OPTIMAL TIKHONOV DAMPING OF A BORON DEPTH PROFILE

THE PROBLEM

At "the problem is linear". A flat, uniform host fills the depth z > 0 and contains boron at the concentration c(z). X-rays of vacuum wavelength L enter at the glancing angle θ, measured from the surface, and the boron fluorescence is collected along the normal. The model takes two properties of the host to be independent of c: the refractive index n = 1 − δ + iβ for the incident wave, with β > 0 meaning absorption, and the attenuation length Λ of the fluorescence intensity.

The wave number along the surface is conserved, so the normal wave number in the host is (2π/L)√(n² − cos²θ), where the root has a positive imaginary part. Each boron atom is taken to emit in proportion to the squared modulus of the field at its place. The signal is then

Φ(θ) = P(θ) ∫ c(z) exp(−μz) dz,  with  μ(θ) = (4π/L) Im √(n² − cos²θ) + 1/Λ.  (1)

The integral runs over z > 0. The factor P(θ) collects incident flux, surface transmission, fluorescence yield and detector efficiency, and is taken as known.

At "the matrix K". Let c have the constant value cⱼ in layer j of N layers of thickness h, and vanish below them. Measure at M angles θₐ, write μₐ = μ(θₐ), and divide each reading by P(θₐ)h. By (1) the noise-free part of the divided reading is Σⱼ Kₐⱼcⱼ, where Kₐⱼ is the mean of exp(−μₐz) over layer j:

Kₐⱼ = exp[−(j − 1)μₐh] · [1 − exp(−μₐh)]/(μₐh).  (2)

K is a real, dimensionless M × N matrix, and the divided readings have the unit of a concentration. Both derivations below hold for any real matrix K.

At "prior variance". A variance refers to a mean and to an ensemble. The ensemble is a population of samples with a known mean profile c̄ⱼ. The unknown coefficients are the deviations xⱼ = cⱼ − c̄ⱼ, and the data yₐ are the divided readings minus Σⱼ Kₐⱼc̄ⱼ. With the noise vector ε,

y = Kx + ε.  (3)

Let E denote the average over both the samples and the noise, ᵀ the transpose, |·| the Euclidean length and I the unit matrix. The premises, with known σ > 0 and τ > 0, are:

(P1) E[x] = 0 and E[xxᵀ] = τ²I.
(P2) E[ε] = 0 and E[εεᵀ] = σ²I.
(P3) E[xεᵀ] = 0.

Independent coefficients of zero mean and variance τ² satisfy (P1).

At "the penalty". For a number λ > 0, the Tikhonov estimate x̂(λ) is the trial profile b that minimises

J(b) = |y − Kb|² + λ|b|².  (4)

In this convention λ multiplies the squared length, and the misfit is not divided by σ². Since b is a deviation, the penalty pulls the reconstruction towards the mean profile. The matrix KᵀK + λI is positive definite, so J has a single minimum. Setting its gradient to zero gives

x̂(λ) = (KᵀK + λI)⁻¹Kᵀy.  (5)

At "singular component". The symmetric matrix KᵀK has N orthonormal eigenvectors vᵢ. Its eigenvalues equal |Kvᵢ|², so they can be written sᵢ² with sᵢ ≥ 0. The sᵢ are the singular values, numbered in decreasing order. Each vᵢ is a pattern of concentration over the layers, and the singular component ξᵢ = vᵢᵀx is the amount of that pattern in the sample. Its estimate is ξ̂ᵢ = vᵢᵀx̂(λ), with the expected squared error

eᵢ(λ) = E[(ξ̂ᵢ − ξᵢ)²].  (6)

The result to be derived is that every eᵢ is least at one and the same penalty λ₀:

λ₀ = σ²/τ²,  eᵢ(λ₀) = σ²τ²/(sᵢ²τ² + σ²).  (7)

For sᵢ > 0 no other penalty reaches this value. For sᵢ = 0 the error is τ² at every penalty.

FIRST DERIVATION: SEPARATE THE COMPONENTS AND DIFFERENTIATE

At "the equations decouple". For each sᵢ > 0 define uᵢ = Kvᵢ/sᵢ. These vectors are orthonormal, because uᵢᵀuₖ = vᵢᵀKᵀKvₖ/(sᵢsₖ) is 1 for i = k and 0 otherwise. They also satisfy Kᵀuᵢ = sᵢvᵢ. Put ηᵢ = uᵢᵀy and νᵢ = uᵢᵀε. Multiplying (3) by uᵢᵀ gives

ηᵢ = sᵢξᵢ + νᵢ.  (8)

The premises carry over to the new coordinates because uᵢ and vᵢ have unit length:

E[ξᵢ²] = vᵢᵀ(τ²I)vᵢ = τ²,  E[νᵢ²] = uᵢᵀ(σ²I)uᵢ = σ²,  E[ξᵢνᵢ] = vᵢᵀE[xεᵀ]uᵢ = 0.

At "the filter factor". Expand the trial profile as b = Σᵢ bᵢvᵢ. The part of y orthogonal to all the uᵢ adds a constant to J. Apart from that constant, J is a sum of separate terms, one for each bᵢ. For sᵢ > 0 the term is

(ηᵢ − sᵢbᵢ)² + λbᵢ² = (sᵢ² + λ)[bᵢ − sᵢηᵢ/(sᵢ² + λ)]² + ληᵢ²/(sᵢ² + λ).

It is least when the square bracket vanishes, so

ξ̂ᵢ = sᵢηᵢ/(sᵢ² + λ) = fᵢηᵢ/sᵢ,  with  fᵢ = sᵢ²/(sᵢ² + λ).  (9)

The filter factor fᵢ lies between 0 and 1 and multiplies the undamped solution ηᵢ/sᵢ.

For sᵢ = 0 the term is λbᵢ², so ξ̂ᵢ = 0. The error of such a component is −ξᵢ, and its mean square is τ² whatever the penalty. This agrees with (7) at sᵢ = 0, and the rest of this derivation takes sᵢ > 0.

At "bias and variance". Insert (8) into (9) and subtract ξᵢ:

ξ̂ᵢ − ξᵢ = (−λξᵢ + sᵢνᵢ)/(sᵢ² + λ).  (10)

The first term is the part of the true component that the damping removes. The second is the noise that passes the filter. In the average of the square, the cross term is proportional to E[ξᵢνᵢ] and vanishes. What remains is

eᵢ(λ) = (λ²τ² + sᵢ²σ²)/(sᵢ² + λ)².  (11)

As λ → 0 this tends to σ²/sᵢ², the noise of the undamped solution. As λ → ∞ it tends to τ², the error of reporting the mean profile.

At "setting the derivative to zero". The quotient rule gives

deᵢ/dλ = [2λτ²(sᵢ² + λ) − 2(λ²τ² + sᵢ²σ²)]/(sᵢ² + λ)³.

The two terms in λ² cancel, and sᵢ² becomes a common factor:

deᵢ/dλ = 2sᵢ²(λτ² − σ²)/(sᵢ² + λ)³.  (12)

The singular value now stands in a positive factor, and the sign of the derivative is the sign of λτ² − σ². Hence eᵢ falls throughout 0 < λ < σ²/τ² and rises throughout λ > σ²/τ². The point λ₀ = σ²/τ² is the global minimum, and it contains no reference to i.

At "substituting back". At λ₀ we have λ₀²τ² = λ₀σ², so the numerator of (11) is σ²(λ₀ + sᵢ²). One factor cancels against the denominator:

eᵢ(λ₀) = σ²/(sᵢ² + λ₀) = σ²τ²/(sᵢ²τ² + σ²).

This completes the first derivation of (7).

SECOND DERIVATION: CONDITION ON THE DATA

At "take Gaussian distributions". This route starts from a further premise:

(P4) x and ε are independent Gaussian vectors, with the means and covariances of (P1) and (P2).

It finds the best estimate among all functions of the data, and then identifies that estimate as a member of the family (5). It uses none of (8) to (12).

At "Bayes' theorem". The prior density of x is proportional to exp[−|x|²/(2τ²)]. By (3) and the independence of x and ε, the density of y at given x is proportional to exp[−|y − Kx|²/(2σ²)]. Bayes' theorem makes the density of x at given y proportional to their product, exp(−Q/2), with

Q = |y − Kx|²/σ² + |x|²/τ².  (13)

At "completing the square". Multiplying out gives Q = xᵀHx − 2xᵀKᵀy/σ² + |y|²/σ², where H is the positive definite matrix defined here together with a vector m:

H = KᵀK/σ² + I/τ²,  m = H⁻¹Kᵀy/σ².  (14)

Since Kᵀy/σ² = Hm and H is symmetric,

Q = (x − m)ᵀH(x − m) + |y|²/σ² − mᵀHm.  (15)

The last two terms do not contain x and go into the normalisation. Under the substitution t = H^(1/2)(x − m), with the symmetric positive root, the density becomes proportional to exp(−|t|²/2). The vector t therefore has zero mean and unit covariance. At given y it follows that x has the mean m and the covariance

C = H⁻¹ = σ²(KᵀK + λ₀I)⁻¹,

where λ₀ abbreviates σ²/τ². Inserting this in (14) gives m = (KᵀK + λ₀I)⁻¹Kᵀy. Comparison with (5) shows that the conditional mean is the Tikhonov estimate x̂(λ₀).

At "the most probable profile is the best one". Equation (15) shows that m maximises the conditional density. That it also minimises the expected squared error takes a separate step. Let g(y) be any estimate with finite second moments, and w any fixed vector. Split the error along w as

wᵀ(g − x) = wᵀ(g − m) + wᵀ(m − x).

At given y the first term is a fixed number, while the second has zero mean and the variance wᵀCw. The cross term thus drops out of the conditional mean square. C does not depend on y, so a further average over y gives

E[(wᵀ(g − x))²] = wᵀCw + E[(wᵀ(g − m))²].  (16)

The last term cannot be negative, and it vanishes for g = m. The same estimate m therefore minimises the error along every direction w at once. Because m = x̂(λ₀) belongs to the Tikhonov family, no other penalty can do better along any direction. This is why a single penalty serves all components.

At "in particular, for a singular component". Choose w = vᵢ. An eigenvector of KᵀK is also an eigenvector of H, with the eigenvalue sᵢ²/σ² + 1/τ². Hence

eᵢ(λ₀) = vᵢᵀCvᵢ = 1/(sᵢ²/σ² + 1/τ²) = σ²τ²/(sᵢ²τ² + σ²).  (17)

This is the value in (7), with sᵢ = 0 included. The reciprocal of the error is the sum of 1/τ² from the prior and sᵢ²/σ² from the measurement.

At "the optimum is unique". Take g = x̂(λ) in (16). By (5), vᵢᵀx̂(λ) = vᵢᵀKᵀy/(sᵢ² + λ), so

vᵢᵀ(g − m) = (λ₀ − λ) vᵢᵀKᵀy/[(sᵢ² + λ)(sᵢ² + λ₀)].

By (3), vᵢᵀKᵀy = sᵢ²vᵢᵀx + (Kvᵢ)ᵀε. Its mean square is sᵢ⁴τ² + sᵢ²σ² = τ²sᵢ²(sᵢ² + λ₀). Equation (16) becomes

eᵢ(λ) = eᵢ(λ₀) + τ²sᵢ²(λ − λ₀)²/[(sᵢ² + λ)²(sᵢ² + λ₀)].  (18)

For sᵢ > 0 the added term is positive unless λ = λ₀. For sᵢ = 0 it is zero at every penalty. This completes the second derivation of (7). Putting (18) over a common denominator returns (11).

READING THE RESULT

At "a component is resolved". At the optimum, (7) and (9) give eᵢ = τ²(1 − fᵢ). The filter factor is then the fraction of the prior variance that the measurement removes, and it exceeds 1/2 when sᵢ > σ/τ. The vᵢ are orthonormal, so the errors add:

E[|x̂(λ₀) − x|²] = Σᵢ eᵢ(λ₀) = τ²(N − Σᵢ fᵢ).

In this sense Σᵢ fᵢ counts the coefficients that the data determine.

At "the price of a wrong penalty". Put r = λ/λ₀ and q = sᵢ²/λ₀, and divide (18) by eᵢ(λ₀) = τ²/(1 + q). Since (q + r)² ≥ 4qr,

eᵢ(λ)/eᵢ(λ₀) = 1 + q(r − 1)²/(q + r)² ≤ (1 + r)²/(4r).  (19)

Equality holds at sᵢ² = λ. The bound is independent of K and unchanged when r is replaced by 1/r. A penalty wrong by a factor of 2 raises each expected squared error by a factor of at most 9/8. For a penalty wrong by a factor of 10, the bound is 3.025.

At "for the boron profile". Take a model host with the assumed values δ = 0.006 and β = 0.003 at an assumed wavelength L = 4 nm, and an assumed Λ = 100 nm. Use 5 layers of thickness h = 5 nm and 12 equally spaced angles from 2° to 24°. By (1), the depth 1/μ rises from 2.88 nm at the first angle to 29.5 nm at the last.

With an assumed prior spread τ = 10¹⁹ cm⁻³ and an assumed noise σ = 10¹⁷ cm⁻³, the optimal penalty is λ₀ = 1.00 × 10⁻⁴. The table gives the singular values of (2), the filter factors at λ₀, and the relative error √eᵢ/τ from (11) at three penalties.

i | sᵢ | fᵢ at λ₀ | error at λ₀/100 | error at λ₀ | error at 100λ₀
1 | 4.09 | 1.00 | 0.00245 | 0.00245 | 0.00252
2 | 0.704 | 1.00 | 0.0142 | 0.0142 | 0.0242
3 | 0.131 | 0.994 | 0.0764 | 0.0762 | 0.372
4 | 0.0133 | 0.640 | 0.745 | 0.600 | 0.983
5 | 8.39 × 10⁻⁴ | 0.00700 | 4.96 | 0.996 | 1.00

The model's data determine Σᵢ fᵢ = 3.64 of the 5 coefficients.

The error curves of all five components have their minimum at the same penalty, although the singular values differ widely. The plot shows eᵢ(λ)/eᵢ(λ₀) against r = λ/λ₀ for this model, with λ₀ = 1.00 × 10⁻⁴ held fixed, together with the bound (19). A curve comes close to the bound where λ is near its sᵢ², as the fifth does at the left edge and the third at the right, while the first stays almost flat over the whole range.

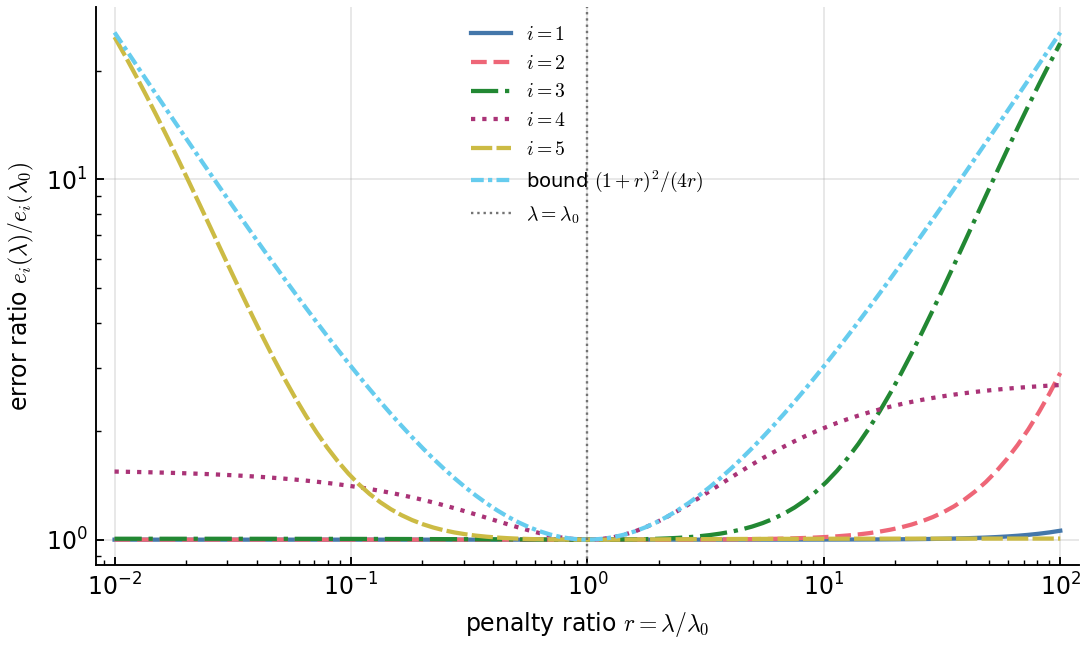

The error of a single layer follows from (16) with w along that layer's coordinate. Its root mean square at λ₀ is √Cⱼⱼ, which is 5.46 × 10¹⁷ cm⁻³ for the top layer and 6.60 × 10¹⁸ cm⁻³ for the third. For the dose hΣⱼcⱼ, take every entry of w equal to h. The model's root mean square dose error is then 2.30 × 10¹¹ cm⁻², against a prior spread hτ√N = 1.12 × 10¹³ cm⁻².

WHAT EACH ROUTE ASSUMES

At "common to both". Both routes use the linear model (3) with a known matrix K, a known mean profile, known σ and τ, and the expected squared error as the measure of quality. For the fluorescence problem this means that P, n and Λ are known and independent of the boron content, and that the profile is of the layered form used in (2). Equation (7) is the error under these premises.

At "the first route needs second moments". The step from (10) to (11) used three averages for each component: E[ξᵢ²], E[νᵢ²] and E[ξᵢνᵢ]. No shape of a distribution entered, and uncorrelated coefficients serve as well as independent ones. The step also took λ outside the average, so the penalty must be fixed independently of the data. The conclusion is a comparison among the estimates (5) with such fixed penalties.

At "the same penalty for every component". Keep E[ξᵢνᵢ] = 0, but let the mean squares be positive numbers τᵢ² and σᵢ² that depend on i. The steps from (10) to (12) go through with these symbols, and component i is best at λ = σᵢ²/τᵢ². The components with sᵢ > 0 share an optimum if and only if this ratio is the same for all of them.

The average over samples matters for the same reason. For one fixed profile, with the average taken over the noise alone, ξᵢ² replaces τ² in (11). A component with ξᵢ ≠ 0 is then best at λ = σ²/ξᵢ², which varies with the size of the component. The common optimum (7) is a property of the ensemble.

At "the second route needs the distributions". Premise (P4) entered in (13). It made the conditional mean linear in y and the conditional covariance independent of y. In return, (16) compares x̂(λ₀) with every estimate of finite second moments, including nonlinear ones and those that choose λ from the data. It also makes (17) the conditional variance for each individual data set. A Gaussian prior gives a nonzero probability to negative concentrations, whereas (P1) can be met by positive ones, such as cⱼ = c̄ⱼ ± τ with independent, equally likely signs and c̄ⱼ > τ.

At "what survives without (P4)". For any linear estimate Gy with a fixed matrix G, the error is (GK − I)x + Gε. Premises (P1) to (P3) give

E[(Gy − x)(Gy − x)ᵀ] = τ²(GK − I)(GK − I)ᵀ + σ²GGᵀ.  (20)

This matrix is the same for all distributions that meet those premises, the Gaussian one among them. The comparison (16), restricted to linear estimates, therefore holds for all of them: x̂(λ₀) is the best linear estimate along every direction, and its error matrix is C.

At "what does not survive". Take one coefficient and one reading, y = sx + ε, with x = ±τ equally likely and independent Gaussian noise. Premises (P1) to (P3) hold. Bayes' theorem weights the two values of x by exp[−(y ∓ sτ)²/(2σ²)], so the conditional mean is τ tanh(sτy/σ²).

Choose sτ = σ, for which (7) gives τ²/2. For x = +τ write y = σ(1 + t), with t a standard normal variable. The conditional mean is then τ tanh(1 + t), and x = −τ gives the same squared error by symmetry. The expected squared error of this estimate, integrated over all real t, is

τ² ∫ [1 − tanh(1 + t)]² exp(−t²/2) dt/√(2π) = 0.450 τ²,

which is less than τ²/2. Under (P1) to (P3), equation (7) is thus the least error of a linear estimate, and a nonlinear estimate can fall below it. With (P4) added, it is the least error of any estimate.